Dear colleague,

Indium that lands on the (001) top of an InAs ridge may incorporate there, or it may cross the edge and incorporate on the side facet. Your question was this: if one growth condition is changed and all others are held, does the net traffic over the edge grow, shrink or turn round, and by how much? I take six changes in turn: a stronger indium beam, faster diffusion, slower incorporation on the top, slower incorporation on the side, a tilted beam and a narrower top. For each I first argue the sign from the structure of the result and then calculate the size.

THE MODEL AND ITS CONVENTIONS

The ridge runs along [100]. Its top is (001), its side facet is (011), and the angle θ between their outward normals follows from cos θ = 1/√2, so θ = 45°. Index 1 means the top and index 2 the side facet. On each facet x is the distance from the common edge. F is the net number of indium atoms that pass from top to side per unit edge length and unit time. A negative F means net traffic from side to top.

The premises are these.

(a) Facet i receives a uniform indium flux Jᵢ per unit of its own area. The adatom density nᵢ is steady and does not vary along the ridge.

(b) An adatom on facet i incorporates at the rate 1/τᵢ and does not desorb. Its diffusivity perpendicular to the edge is Dᵢ. Both τᵢ and Dᵢ are independent of density and position. The arsenic supply enters through τᵢ.

(c) Both facets are much wider than their diffusion lengths lᵢ = √(Dᵢτᵢ). The last of the six changes replaces this premise for the top.

(d) The density is continuous at the edge, n₁(0) = n₂(0) = nₑ, and the edge neither stores nor consumes atoms.

THE RESULT

On each facet the balance of arrival, diffusion and incorporation reads

Dᵢ nᵢ″ − nᵢ/τᵢ + Jᵢ = 0.

Far from the edge the second derivative vanishes and the density is Jᵢτᵢ. The solution that tends to this value is

nᵢ(x) = Jᵢτᵢ + (nₑ − Jᵢτᵢ) exp(−x/lᵢ).

On the top, atoms drift towards the edge at the rate D₁n₁′(0) = D₁(J₁τ₁ − nₑ)/l₁. On the side facet they leave the edge at the rate −D₂n₂′(0) = D₂(nₑ − J₂τ₂)/l₂. By premise (d) both rates equal F. With the abbreviation

rᵢ = lᵢ/Dᵢ = √(τᵢ/Dᵢ)

this gives J₁τ₁ − nₑ = F r₁ and nₑ − J₂τ₂ = F r₂. Adding the two equations removes nₑ:

F = (J₁τ₁ − J₂τ₂) / (r₁ + r₂).

The numerator is a drive, the difference between the densities that the two facets would have if they were isolated. The denominator is a sum of two resistances in series, one for each facet. Since the resistances are positive, the drive alone sets the sign of F.

THE STARTING POINT

Let the beam come in along the (001) normal with a flux Φ = 2 atoms per nm² and second, counted on a plane perpendicular to the beam. Then J₁ = Φ and J₂ = Φ cos θ. The kinetic parameters are assumed, so all results below are those of a model ridge:

τ₁ = 0.05 s, D₁ = 1.2 × 10⁶ nm²/s (assumed)
τ₂ = 0.02 s, D₂ = 3 × 10⁵ nm²/s (assumed)

The diffusion lengths are l₁ = 245 nm and l₂ = 77.5 nm. The resistances are r₁ = 2.04 × 10⁻⁴ s/nm and r₂ = 2.58 × 10⁻⁴ s/nm. The drive is 0.0717 nm⁻², and

F = 155 atoms per nm of edge and second, from top to side.

A convenient measure is the length F/J₁ = 77.6 nm. It is the width of a strip of the top whose whole arrival would supply the traffic over the edge.

You can read the sign of F from the growth rates nᵢ/τᵢ beside the edge. The top grows there at 0.683 times its rate far from the edge, and the side facet at 2.42 times its own far rate. A positive F therefore thins the layer on the top towards the edge and thickens the layer on the side facet. Both disturbances decay over the respective lᵢ.

CHANGE 1: THE INDIUM BEAM IS MADE TWICE AS STRONG

Reasoning. Both J₁ and J₂ double, while the resistances contain no flux. The drive doubles, and F must double with it. The direction stays the same.

Calculation. F becomes 310 nm⁻¹ s⁻¹. The strip width F/J₁ remains 77.6 nm. At equal deposited amount the thickness profile beside the edge is thus unchanged, as long as the facets keep their positions and premise (b) holds.

CHANGE 2: DIFFUSION IS MADE FOUR TIMES FASTER ON ONE FACET

Reasoning. The diffusivities are absent from the drive, so they cannot reverse the traffic. A larger Dᵢ lowers the resistance rᵢ, and F rises. A fourfold Dᵢ halves rᵢ. Because the other resistance stays, F rises by less than a factor of 2. The gain is greater on the facet with the larger resistance, which here is the side facet, although atoms leave from the top.

Calculation. With D₂ four times larger, F rises by the factor

(r₁ + r₂)/(r₁ + r₂/2) = 1.39.

With D₁ four times larger instead, the factor is

(r₁ + r₂)/(r₁/2 + r₂) = 1.28.

Even unlimited diffusion on one facet leaves F finite. The factor tends to (r₁ + r₂)/r₁ = 2.26 for D₂ → ∞ and to (r₁ + r₂)/r₂ = 1.79 for D₁ → ∞.

CHANGE 3: INCORPORATION ON THE TOP TAKES TWICE AS LONG

Reasoning. Here two effects compete. A longer τ₁ raises the density on the top and so the drive. It also raises r₁, because the diffusion length grows and the density gradient at the edge becomes flatter for a given density difference. The derivative shows which effect wins:

∂F/∂τ₁ = [J₁(r₂ + r₁/2) + J₂τ₂r₁/(2τ₁)] / (r₁ + r₂)².

Every term is positive, so F rises for any values of the parameters.

Calculation. J₁τ₁ doubles, but J₂τ₂ is subtracted unchanged. The drive therefore grows by more than a factor of 2, namely by 2.39. The resistance r₁ grows by √2, which raises the sum r₁ + r₂ by the factor 1.18. The quotient gives

F = 314 nm⁻¹ s⁻¹,

which is 2.02 times the starting value. In this model the traffic slightly more than doubles.

CHANGE 4: INCORPORATION ON THE SIDE FACET BECOMES SLOWER

Reasoning. A longer τ₂ raises the density on the side facet and lowers the drive. As long as F is positive, the larger r₂ weakens the traffic further. At

τ₂ = τ₁J₁/J₂ = τ₁/cos θ

the two isolated densities are equal and F vanishes. Beyond this time the side facet is the fuller one, and atoms move up to the top. The derivative,

∂F/∂τ₂ = −[J₂(r₁ + r₂/2) + J₁τ₁r₂/(2τ₂)] / (r₁ + r₂)²,

is negative throughout. The traffic thus turns once and does not turn back.

Calculation. The reversal lies at τ₂ = 0.0707 s. Let τ₂ be raised from 0.02 s to 0.1 s. The drive becomes −0.0414 nm⁻², r₂ becomes 5.77 × 10⁻⁴ s/nm, and

F = −53.0 nm⁻¹ s⁻¹.

The minus sign means from side to top. The growth rate of the top beside the edge is now 1.11 times its far value, so the layer forms a raised rim where it was thinned before.

Equal densities do not mean equal growth rates. At the reversal point the side facet grows more slowly than the top, since J₂ is smaller than J₁, and yet no net traffic crosses the edge. A difference in growth rate between the two facets is therefore no proof of exchange. The evidence for exchange is a variation of the growth rate with distance from the edge.

CHANGE 5: THE BEAM IS TILTED TOWARDS THE SIDE FACET

Let the beam direction turn by an angle β from the (001) normal towards the normal of this side facet, in the plane perpendicular to the ridge. The sample does not rotate, and the ridge stands free, so nothing shades the two facets. Then

J₁ = Φ cos β and J₂ = Φ cos(θ − β).

Reasoning. For β between zero and θ the top receives less and the side facet more. Both changes reduce the drive, while the resistances stay. F must fall in proportion to the drive. A sufficient tilt reverses it if the side facet can become the fuller one before the beam grazes the top.

Calculation. At β = 30° the flux over the edge is

F = 104 nm⁻¹ s⁻¹,

or 0.669 times the starting value. The reversal follows from τ₁ cos β = τ₂ cos(θ − β). Expanding the right-hand side and dividing by τ₂ cos β gives

tan β = (τ₁/τ₂ − cos θ)/sin θ,

and hence β = 68.5 degrees. The short incorporation time on the side facet keeps its density low, and this is why the reversal needs a tilt well past the side-facet normal at β = θ.

CHANGE 6: THE TOP IS MADE NARROW

Return to the untilted beam, and let the top have a finite width 2w between two identical edges. By symmetry no net flux crosses its middle line, so n₁′(w) = 0. The side facets remain wide.

Reasoning. The middle line cuts off the region from which atoms could reach this edge. For a given density difference the top delivers less, which means that its resistance rises. F falls but keeps its sign, because the drive is unchanged. Relative to the arrival on the narrower top, however, the loss should become more serious, since every atom now lands nearer to an edge.

Calculation. The solution with zero slope at x = w is

n₁(x) = J₁τ₁ + (nₑ − J₁τ₁) cosh((w − x)/l₁)/cosh(w/l₁).

Its flux into the edge is D₁(J₁τ₁ − nₑ) tanh(w/l₁)/l₁. The former derivation then goes through with r₁ replaced by r₁ coth(w/l₁):

F = (J₁τ₁ − J₂τ₂) / (r₁ coth(w/l₁) + r₂).

For a full top width of 2w = 200 nm, each edge passes

F = 91.3 nm⁻¹ s⁻¹,

which is 0.588 times the value for a wide top. The fraction of the indium arriving on the top that is lost to the sides is F/(J₁w) = 0.456.

This fraction rises steadily as the top narrows. The width enters it through the denominator w r₁ coth(w/l₁) + w r₂, and both terms shrink with w. For the first term put u = w/l₁; the derivative of u coth u is (sinh 2u − 2u)/(2 sinh² u), which is positive. As w tends to zero, the denominator tends to r₁l₁ = τ₁, and the fraction tends to

1 − J₂τ₂/(J₁τ₁) = 0.717.

The top cannot lose everything, because its density does not fall below the density J₂τ₂ of the wide side facets.

SMALL CHANGES, AND SEVERAL AT ONCE

For small steps from the wide-facet starting point you need the relative change of F per relative change of each parameter. Differentiating ln F gives, with r = r₁ + r₂ and the drive Δ = J₁τ₁ − J₂τ₂:

for D₁: r₁/(2r) = 0.221
for D₂: r₂/(2r) = 0.279
for τ₁: J₁τ₁/Δ − r₁/(2r) = 1.17
for τ₂: −J₂τ₂/Δ − r₂/(2r) = −0.674
for Φ: 1

To first order the contributions add. If you change the substrate temperature, the four kinetic parameters may all move, and the sign of the response is the sign of this weighted sum.

The responses of F to large changes of Φ, τ₁, τ₂, D₁ and D₂ are compared here, each parameter being multiplied by a factor while the other four keep their starting values, for wide facets and the untilted beam. Only the incorporation times turn the traffic round: τ₁ when its factor falls below 0.283, and τ₂ when its factor exceeds 3.54. The curves for the two diffusivities stay positive and flatten as the factor grows.

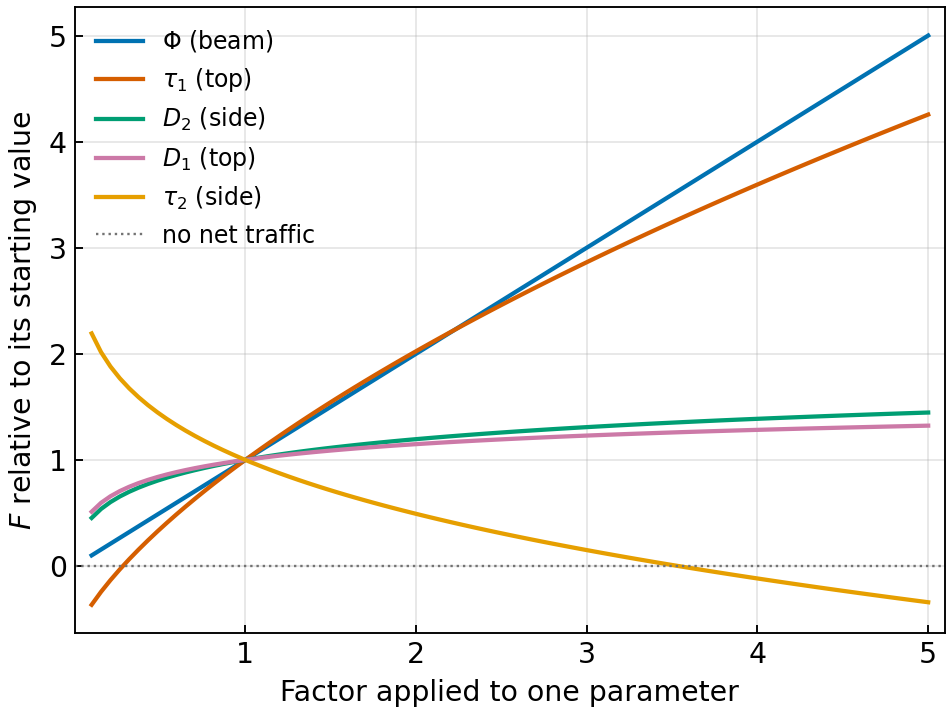

One combination deserves attention. Suppose that a temperature step multiplies both diffusivities by the same factor c and divides both incorporation times by c. The drive and the resistances are then all divided by c, and F stays exactly the same, however large the step. The diffusion lengths stay the same too. Within this model, an edge profile that does not respond to temperature is therefore compatible with kinetics that do.